# Solution key: complete wetting on a vertical plate

**Problem.** A model hexane film wets a vertical oxidised silicon wafer above a bath at the same temperature. At height $H_0=$ 30 mm its assumed thickness is $l_0=$ 24 nm. The disjoining pressure is assumed to be $\Pi=C/l^3$ with $C>0$. Per unit area, with the film taken as locally flat,

$$W(l)=a\,l^{-p}+\Delta\rho\,\Delta\mu\,l,\qquad \Pi=-\frac{d}{dl}\left(a\,l^{-p}\right),\qquad a,p>0.$$

Here $\Delta\rho$ is the liquid minus vapour number density, taken as constant, and $\Delta\mu=mgH$ is the distance below coexistence for molecular mass $m$. Find the exponents of $l$ and of $\xi_\parallel=\sqrt{\gamma/W''}$, where $\gamma$ is the surface tension, the upper critical dimension $d^*$, and $l$ at $H=$ 240 mm.

## Attempt (WRONG)

1. The disjoining pressure falls as $l^{-3}$, so $p=3$.
2. Minimising $W$ gives $l\propto\Delta\mu^{-1/(p+1)}=\Delta\mu^{-1/4}$ and $\xi_\parallel\propto\Delta\mu^{-(p+2)/(2p+2)}=\Delta\mu^{-5/8}$.
3. The critical dimension is $d^*=3-4/(p+2)=11/5$.
4. At $H$, $l=l_0(H_0/H)^{1/4}$, which is 14.3 nm.

## Symptom

Equilibrium, $W'=0$, requires $\Pi=\Delta\rho\,\Delta\mu\propto H$. From $H_0$ to $H$ the right side grows by a factor 8, but $C/l^3$ at the attempted thickness grows by a factor 4.76. The balance fails.

## Faulty line

Line 1. The exponent $p$ belongs to the potential. Differentiation gives $\Pi=p\,a\,l^{-(p+1)}$, so $p+1=3$, hence $p=2$ and $a=C/2$.

## Mended derivation

**Thickness.** Setting $W'=0$ gives

$$l=\left(\frac{p\,a}{\Delta\rho\,\Delta\mu}\right)^{1/(p+1)}\propto\Delta\mu^{-1/3}\quad(p=2).$$

**Correlation length.** Since $W''=p(p+1)a\,l^{-(p+2)}$,

$$\xi_\parallel\propto l^{(p+2)/2}\propto\Delta\mu^{-(p+2)/(2p+2)}=\Delta\mu^{-2/3}\quad(p=2).$$

**Critical dimension.** For harmonic capillary fluctuations in $1<d<3$, equipartition gives the interface width $\xi_\perp$:

$$\xi_\perp^2\propto\int_0^\infty\frac{q^{d-2}\,dq}{q^2+\xi_\parallel^{-2}}\propto\xi_\parallel^{3-d}.$$

Confinement to $l\sim\xi_\perp$ costs a free energy per area of order

$$\gamma\left(\frac{\xi_\perp}{\xi_\parallel}\right)^2\propto l^{-2(d-1)/(3-d)}.$$

Equating this decay exponent to $p$ gives

$$d^*=3-\frac{4}{p+2}=2\quad(p=2).$$

For $d^*<d<3$ the entropic term decays faster than $a\,l^{-p}$, so the exponents above stand. At $d=3$, with a short-wavelength cutoff, $\xi_\perp^2$ grows as $\ln\xi_\parallel$, while $l^2\propto\xi_\parallel$ for $p=2$. Thus $\xi_\perp/l\to0$ as $\Delta\mu\to0$, and the exponents $1/3$ and $2/3$ hold for the film.

**Thickness at $H$.** $l=l_0(H_0/H)^{1/3}$, which is **12.0 nm**.

The thickness step, $l=l_0(H_0/H)^{1/3}$, is plotted against height together with line 4 of the attempt, with $l_0=$ 24 nm at $H_0=$ 30 mm held fixed in both. The curves start from the same point, and the attempt then overestimates the thickness by an amount that widens all the way up to 240 mm.

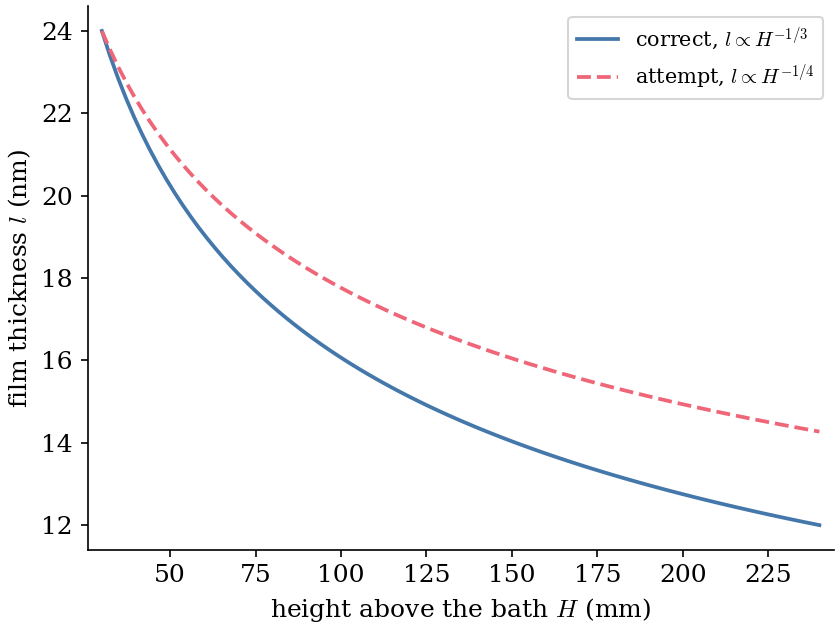

## Size of the error

| Quantity | Wrong | Correct | Error |
|---|---|---|---|
| $l(H)$ | 14.3 nm | 12.0 nm | 18.9 % too large |
| $\xi_\parallel(H)/\xi_\parallel(H_0)$ | 0.273 | 0.250 | 9.05 % too large |
| $d^*$ | $11/5$ | $2$ | $1/5$ too large |